# Appendix A. The cotangent coupling and the Delaunay sign condition

## A.1 Conventions and statement

Let the potential $\phi$ obey Poisson's equation

$$-\nabla\cdot(\varepsilon\nabla\phi)=\rho \tag{A1}$$

in a polygonal region of the plane, with a constant scalar permittivity $\varepsilon>0$ and with $\phi$ prescribed on the boundary. Nothing varies along the third direction, and charges, fluxes and energies are taken per unit depth. The region is covered by triangles of non-zero area, any two of which share a whole edge, a single node or nothing. Node $i$ has position $\mathbf r_i$ and potential $\phi_i$, and the edge from $i$ to $j$ has length $\ell_{ij}$.

Both discretisations below give, at each interior node, an equation of the form

$$\sum_j w_{ij}\,(\phi_i-\phi_j)=Q_i , \tag{A2}$$

where the sum runs over the nodes joined to $i$ by an edge and $Q_i$ is the charge assigned to the node. The coupling $w_{ij}$ is a capacitance per unit depth. The corresponding off-diagonal entry of the system matrix is $-w_{ij}$.

An interior edge $ij$ belongs to two triangles, $ijk$ and $imj$, both listed counterclockwise. Let $a$ be the angle at $k$ and $b$ the angle at $m$. These are the angles opposite the edge, and each lies strictly between $0$ and $\pi$. The result to be derived is

$$w_{ij}=\frac{\varepsilon}{2}\,(\cot a+\cot b),\qquad w_{ij}\ge 0\iff a+b\le\pi . \tag{A3}$$

The first derivation balances fluxes on a box around each node. The second minimises an energy over piecewise linear potentials and uses no boxes.

## A.2 First derivation: flux balance on a box

### The box

Take the triangles around an interior node $i$ in counterclockwise order and join their circumcentres. The resulting closed polygon is the box of $i$. The circumcentres of two triangles that share an edge both lie on the perpendicular bisector of that edge. The box therefore has one face for each edge at $i$, perpendicular to that edge.

A directed segment $(\Delta x,\Delta y)$ is given the normal vector $(\Delta y,-\Delta x)$, which has the length of the segment and points outward on a simple counterclockwise polygon. With $\mathbf D=-\varepsilon\nabla\phi$, the divergence theorem turns (A1) into

$$\sum_j\Psi_{ij}=Q_i , \tag{A4}$$

where $\Psi_{ij}$ is the flux of $\mathbf D$ through the face belonging to edge $ij$. The charge $Q_i$ is the integral of $\rho$ weighted by the winding number of the polygon. For a simple counterclockwise box this is the enclosed charge.

### The length of a face

Write $\ell=\ell_{ij}$ and choose axes such that

$$\mathbf r_i=(-\ell/2,\,0),\quad \mathbf r_j=(\ell/2,\,0),\quad \mathbf r_k=(p,\,q),\quad \mathbf r_m=(p',\,-q'),$$

with $q>0$ and $q'>0$. A circle through $i$ and $j$ has its centre at some point $(0,y)$ and has squared radius $\ell^2/4+y^2$. For a point $(X,Y)$, the squared distance from the centre minus the squared radius is

$$\Pi(X,Y;y)=X^2+Y^2-\frac{\ell^2}{4}-2yY . \tag{A5}$$

This quantity is negative inside the circle, zero on it and positive outside. Setting it to zero at $k$ and at $m$ gives the ordinates of the two circumcentres:

$$y_k=\frac{p^2+q^2-\ell^2/4}{2q},\qquad y_m=-\frac{p'^2+q'^2-\ell^2/4}{2q'} . \tag{A6}$$

The vectors from $k$ to $i$ and from $k$ to $j$ have scalar product $p^2+q^2-\ell^2/4$ and a cross product of magnitude $\ell q$. The ratio of the two is $\cot a$. The same calculation at $m$ gives $\cot b$, so that

$$y_k=\frac{\ell}{2}\cot a,\qquad y_m=-\frac{\ell}{2}\cot b . \tag{A7}$$

A circumcentre thus lies on the same side of the edge as its apex when the apex angle is acute, on the edge when it is a right angle, and on the far side when it is obtuse.

Going counterclockwise around $i$, triangle $imj$ comes before triangle $ijk$. The face therefore runs from $(0,y_m)$ to $(0,y_k)$, and its normal vector is $(d_{ij},0)$, with the signed length

$$d_{ij}=y_k-y_m=\frac{\ell}{2}\,(\cot a+\cot b). \tag{A8}$$

### The flux through a face

The flux is

$$\Psi_{ij}=-\varepsilon\int_{y_m}^{y_k}\partial_x\phi(0,y)\,dy . \tag{A9}$$

The box method replaces $\partial_x\phi$ along the whole face by the difference quotient $(\phi_j-\phi_i)/\ell$. The flux becomes $\varepsilon\,(d_{ij}/\ell)(\phi_i-\phi_j)$, and (A4) takes the form (A2) with

$$w_{ij}=\varepsilon\,\frac{d_{ij}}{\ell}=\frac{\varepsilon}{2}\,(\cot a+\cot b). \tag{A10}$$

This is the first part of (A3).

### The sign

The addition theorem for the sine gives

$$w_{ij}=\frac{\varepsilon}{2}\,\frac{\sin(a+b)}{\sin a\,\sin b}. \tag{A11}$$

The denominator is positive and $0<a+b<2\pi$. Hence the coupling is positive for $a+b<\pi$, zero for $a+b=\pi$ and negative for $a+b>\pi$. This is the second part of (A3).

The condition can also be read from the circumcircle of $ijk$. Since $\Pi(p',-q';y_m)=0$, equation (A5) gives

$$\Pi(p',-q';y_k)=2q'\,(y_k-y_m)=2q'\,d_{ij}. \tag{A12}$$

The coupling is therefore non-negative if and only if $m$ does not lie strictly inside the circumcircle of $ijk$. An edge with this property is called locally Delaunay.

### Relation to the Voronoi cell

The Voronoi cell of a node is the set of points of the plane that are at least as close to it as to any other node. A point $(0,y)$ belongs to the cells of both $i$ and $j$ if and only if $\Pi\ge0$ at every node. Node $k$ imposes $y\le y_k$, and node $m$ imposes $y\ge y_m$.

Suppose the mesh is a Delaunay triangulation, meaning that no node lies strictly inside any circumcircle. Then $\Pi\ge0$ at every node for $y=y_m$ and for $y=y_k$. Because $\Pi$ is linear in $y$, the same holds for all values between them. The face of the box is then the common face of the two Voronoi cells, and (A10) is the Voronoi coupling.

If instead $d_{ij}<0$, the two inequalities are incompatible and the Voronoi cells of $i$ and $j$ do not touch. A negative value of (A10) belongs to the signed box built from circumcentres.

## A.3 Second derivation: linear finite elements

### The variational problem

By Dirichlet's principle, the solution of (A1) minimises

$$W[\phi]=\frac{\varepsilon}{2}\int|\nabla\phi|^2\,dA-\int\rho\,\phi\,dA \tag{A13}$$

among functions with the prescribed boundary values. The first term is the field energy $U$. Restrict the trial functions to $\phi_h=\sum_i\phi_i\lambda_i$, where $\lambda_i$ is continuous, linear in each triangle, equal to one at node $i$ and zero at all other nodes. Setting $\partial W/\partial\phi_i=0$ at an interior node gives

$$\sum_jK_{ij}\phi_j=\int\rho\,\lambda_i\,dA,\qquad K_{ij}=\varepsilon\int\nabla\lambda_i\cdot\nabla\lambda_j\,dA , \tag{A14}$$

where the sum includes $j=i$.

### One triangle

Consider the counterclockwise triangle $T=ijk$, of area $|T|$. The function $\lambda_i$ vanishes on side $jk$ and rises to one over the altitude $2|T|/\ell_{jk}$. Its gradient is therefore normal to that side, points towards $i$ and has magnitude $\ell_{jk}/(2|T|)$. With $J$ the counterclockwise rotation by a right angle,

$$\nabla\lambda_i=\frac{J(\mathbf r_k-\mathbf r_j)}{2|T|},\qquad \nabla\lambda_j=\frac{J(\mathbf r_i-\mathbf r_k)}{2|T|}. \tag{A15}$$

The gradients are constant in $T$, and a rotation preserves scalar products. The triangle thus contributes

$$K^T_{ij}=-\varepsilon\,\frac{(\mathbf r_i-\mathbf r_k)\cdot(\mathbf r_j-\mathbf r_k)}{4|T|},\qquad K^T_{ii}=\varepsilon\,\frac{\ell_{jk}^2}{4|T|}. \tag{A16}$$

The scalar product equals $\ell_{ik}\ell_{jk}\cos a$, while $|T|=\tfrac12\ell_{ik}\ell_{jk}\sin a$. The lengths cancel and leave

$$K^T_{ij}=-\frac{\varepsilon}{2}\cot a . \tag{A17}$$

### Assembly

The product $\nabla\lambda_i\cdot\nabla\lambda_j$ vanishes outside the two triangles that contain both nodes. The second of them contributes $-(\varepsilon/2)\cot b$, so

$$-K_{ij}=\frac{\varepsilon}{2}\,(\cot a+\cot b). \tag{A18}$$

The functions $\lambda_j$ sum to one, so their gradients sum to zero and $K_{ii}=-\sum_{j\ne i}K_{ij}$. Inserting this in (A14) produces (A2) with $w_{ij}=-K_{ij}$ and $Q_i=\int\rho\lambda_i\,dA$. Equation (A18) is then the first part of (A3). The vanishing row sums also put the field energy in the form

$$U=\frac12\sum_{\text{edges}}w_{ij}\,(\phi_i-\phi_j)^2 , \tag{A19}$$

in which a boundary edge carries the single term $(\varepsilon/2)\cot a$.

### The sign

Since $\cot b=-\cot(\pi-b)$, the coupling (A18) is non-negative if and only if $\cot a\ge\cot(\pi-b)$. Both $a$ and $\pi-b$ lie in $(0,\pi)$, where the cotangent is strictly decreasing. The inequality is therefore equivalent to $a\le\pi-b$, which is the second part of (A3).

### The sign as a comparison of energies

Let the quadrilateral $imjk$ be strictly convex, so that it can be divided along either diagonal. The diagonals cross at

$$(1-t)\,\mathbf r_i+t\,\mathbf r_j=(1-u)\,\mathbf r_k+u\,\mathbf r_m,\qquad 0<t,u<1 .$$

For the same four nodal values, let $U$ and $\tilde U$ be the field energies in the quadrilateral with diagonal $ij$ and with diagonal $km$. At the crossing point the two interpolants differ by

$$\delta=(1-t)\phi_i+t\phi_j-(1-u)\phi_k-u\phi_m .$$

Adding a linear function $g$ to the potential leaves $\delta$ unchanged. It changes each energy by $\varepsilon\nabla g\cdot\int\nabla\phi_h\,dA$ plus a term independent of $\phi_h$. The integral equals the perimeter integral of $\phi_h$ times the outward normal, and the two interpolants agree on the perimeter. Hence $U-\tilde U$ is unchanged as well.

Subtract the linear function that matches the values at $i$, $j$ and $k$. What remains is the single nodal value $-\delta/u$ at $m$, so $U-\tilde U=\kappa\delta^2/2$ with a constant $\kappa$. Comparing the coefficients of $\phi_i\phi_j$ by means of (A19) gives $\kappa\,t(1-t)=-w_{ij}$. The coefficients of $\phi_k\phi_m$ give $\kappa\,u(1-u)=\tilde w_{km}$, where $\tilde w_{km}$ is the coupling of the other diagonal. Thus

$$U-\tilde U=-\frac{w_{ij}\,\delta^2}{2t(1-t)},\qquad \tilde w_{km}=-\frac{u(1-u)}{t(1-t)}\,w_{ij}. \tag{A20}$$

If $a+b>\pi$, the angles of the quadrilateral at $i$ and $j$ sum to less than $\pi$, so it is strictly convex and (A20) applies. Exchanging the diagonal then replaces a negative coupling by a positive one, and it lowers the field energy for any nodal values with $\delta\ne0$.

## A.4 What each route assumes

**Shared premises.** Both routes use a planar problem, a conforming mesh of non-degenerate triangles, an edge with a triangle on each side, and one scalar permittivity for both triangles. Neither uses the Delaunay property to obtain the cotangent formula.

**The box route.** This route assumes that the corners of the box are circumcentres and that face lengths carry a sign. The balance (A4) requires the box to lie within the dielectric and the field to be smooth enough for the divergence theorem. Identifying the faces with Voronoi faces uses the further premise that the mesh is Delaunay.

The approximation is the replacement of the integrand in (A9) by a difference quotient. For a quadratic potential, that quotient equals $\partial_x\phi$ at the midpoint of the edge, and $\partial_x\phi$ varies linearly along the face. Integrating and using (A7) gives

$$\Psi_{ij}-w_{ij}(\phi_i-\phi_j)=-\frac{\varepsilon\ell^2}{8}\,(\cot^2a-\cot^2b)\,\partial_x\partial_y\phi . \tag{A21}$$

The flux error therefore vanishes for linear potentials on any mesh, and for quadratic potentials when $a=b$. In particular, the nodal values of a linear potential satisfy (A2) with $Q_i=0$, whatever the signs of the couplings.

**The finite-element route.** This route assumes the minimum principle (A13), which needs a square-integrable gradient. Its approximation is the restriction to continuous, piecewise linear functions. All integrals are taken over the triangles themselves, so the positions of the circumcentres play no part.

The field energy is an integral of a square. It is positive for any non-zero $\phi_h$ that vanishes on the boundary. The matrix of the interior nodes is therefore positive definite, and (A2) has a unique solution even when some couplings are negative.

**Why the matrices agree.** For $\phi_h$, the field in triangle $T$ is constant. Continue it beyond $T$ if the circumcentre lies outside. Its flux is then the same through every path from the midpoint of $ij$ to the midpoint of $ik$, including the path through the circumcentre. The straight path is $(\mathbf r_k-\mathbf r_j)/2$, and by (A15) its normal vector is $-|T|\,\nabla\lambda_i$. The flux is consequently $\varepsilon\,|T|\,\nabla\phi_h\cdot\nabla\lambda_i$, which is the contribution of $T$ to the left side of (A14).

**The charges can differ.** Each face forms with node $i$ a triangle of signed base $d_{ij}$ and height $\ell_{ij}/2$, while $\lambda_i$ has mean value $1/3$ on each adjacent triangle. For uniform $\rho$,

$$Q_i^{\rm box}=\rho\,\Omega_i,\quad \Omega_i=\frac14\sum_j\ell_{ij}d_{ij},\qquad Q_i^{\rm FE}=\frac{\rho}{3}\sum_{T\ni i}|T| . \tag{A22}$$

Take a node at which four right isosceles triangles with legs $\ell$ meet with their right angles. The two charges are $\rho\ell^2$ and $2\rho\ell^2/3$. Equality of the couplings thus gives equal solutions for $\rho=0$, but it does not imply equal right-hand sides.

**The sign condition needs equal permittivities.** If the two triangles have permittivities $\varepsilon_k$ and $\varepsilon_m$, equation (A17) applies to each separately and gives

$$w_{ij}=\tfrac12\,(\varepsilon_k\cot a+\varepsilon_m\cot b). \tag{A23}$$

The edge with $a=2\pi/3$ and $b=\pi/4$ is locally Delaunay, yet its coupling is negative for $\varepsilon_k/\varepsilon_m>\sqrt3$.

**What the sign controls.** At a node without charge, (A2) reads

$$\phi_i=\frac{1}{K_{ii}}\sum_jw_{ij}\phi_j,\qquad K_{ii}=\sum_jw_{ij}>0 , \tag{A24}$$

where positivity follows from (A16). If all couplings at $i$ are non-negative, $\phi_i$ is a weighted mean and lies between the smallest and largest neighbouring values. If one coupling $w_{ij}$ is negative, set $\phi_j=V_0>0$ and the other neighbours to zero. Then $\phi_i<0$, below all of them. This local maximum principle therefore holds for arbitrary neighbouring values if and only if every edge at $i$ satisfies $a+b\le\pi$.

## A.5 An oxide spacer meshed by equilateral triangles

Model an oxide spacer as a uniform dielectric with an assumed relative permittivity of 3.9, meshed by equilateral triangles of side $h$ = 2 nm. Every interior edge has $a=b=\pi/3$, so

$$d_{ij}=\frac{h}{\sqrt3},\qquad w_{ij}=w=\frac{\varepsilon}{\sqrt3},\qquad \Omega_i=\frac{\sqrt3}{2}h^2 . \tag{A25}$$

The face length is 1.15 nm and the box area is 3.46 nm². The model's coupling is 19.9 pF/m, independent of $h$. One third of the area of the six adjacent triangles is also $\sqrt3h^2/2$, so the two charges in (A22) coincide on this mesh.

**Capacitance.** Place $N$ = 4 layers of triangles between two parallel electrodes, and take the mesh to be periodic along them. The thickness $L=N\sqrt3h/2$ is 6.93 nm. Without oxide charge, the linear potential solves the discrete equations. At a voltage $V$, each electrode node has two edges to the next row, each with a drop $V/N$, and accounts for a length $h$ of electrode. The capacitance per unit area is

$$\frac{2w}{Nh}=\frac{\varepsilon}{L},$$

which is the parallel-plate value and amounts to 4.98 fF/µm² for the model.

**Truncation error.** Let $\phi$ have six continuous derivatives, and expand it about node $i$. The odd orders cancel between opposite neighbours. For any vector $\mathbf v$, the six unit edge vectors $\mathbf n$ satisfy $\sum(\mathbf n\cdot\mathbf v)^2=3|\mathbf v|^2$ and $\sum(\mathbf n\cdot\mathbf v)^4=\tfrac94|\mathbf v|^4$. Therefore

$$\frac{w}{\Omega_i}\sum_j(\phi_i-\phi_j)=-\varepsilon\left(\nabla^2\phi+\frac{h^2}{16}\nabla^4\phi\right)+O(h^4)=\rho+\frac{h^2}{16}\nabla^2\rho+O(h^4). \tag{A26}$$

With $Q_i=\rho(\mathbf r_i)\,\Omega_i$, the truncation error is $O(h^2)$ in general and $O(h^4)$ in a charge-free spacer.

**Loss of the sign.** Now move the two apexes of one edge towards it, to $\mathbf r_k=(0,zh)$ and $\mathbf r_m=(0,-zh)$ with $0<z\le\sqrt3/2$, and leave all other nodes in place. Then $a=b=2\arctan(1/2z)$. Equations (A6) and (A10), together with the sum of (A16) over the six triangles at $i$, give

$$\frac{w_{ij}}{\varepsilon}=z-\frac{1}{4z},\qquad \frac{K_{ii}}{\varepsilon}=\frac{1+4z^2}{4z}+\frac{4+(\sqrt3-2z)^2}{\sqrt3+2z}+\frac{2}{\sqrt3}. \tag{A27}$$

Hold node $j$ at $V_0$ and the other five neighbours of $i$ at zero. By (A24), $\phi_i/V_0=w_{ij}/K_{ii}$.

| $z$ | $a+b$ (degrees) | $w_{ij}/\varepsilon$ | $\phi_i/V_0$ |
|---|---|---|---|
| $\sqrt3/2$ | 120.0 | 0.577 | 0.167 |
| 0.6 | 159.2 | 0.183 | 0.050 |
| $1/2$ | 180.0 | 0 | 0 |
| 0.4 | 205.4 | -0.225 | -0.055 |
| 0.3 | 236.1 | -0.533 | -0.117 |

The coupling changes sign at $z=1/2$, where the four nodes lie on one circle and the two circumcentres coincide. At $z$ = 0.4 the signed face length is −0.450 nm, the coupling is −7.77 pF/m, and $\phi_i$ lies below all its neighbours. Since $t=u=1/2$ here, (A20) shows that exchanging the diagonal replaces this edge by one with the positive coupling 7.77 pF/m.

The coupling $w_{ij}/\varepsilon$ and the potential $\phi_i/V_0$ turn negative together as $z$ falls below $1/2$, just where the coupling $\tilde w_{km}/\varepsilon$ of the other diagonal turns positive. The curves follow from (A20), (A24) and (A27) and run up to the equilateral mesh at $z=\sqrt3/2$, with node $j$ held at $V_0$ and the other five neighbours of $i$ at zero. Since $\tilde w_{km}=-w_{ij}$ here, one of the two diagonals has a non-negative coupling at every $z$.

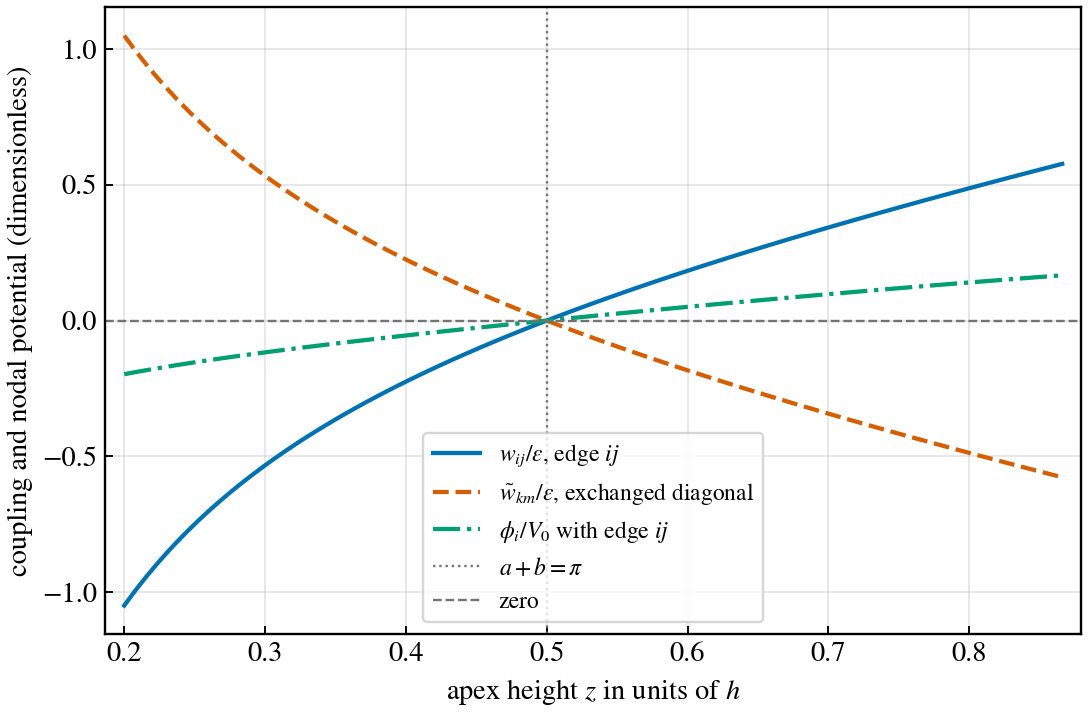

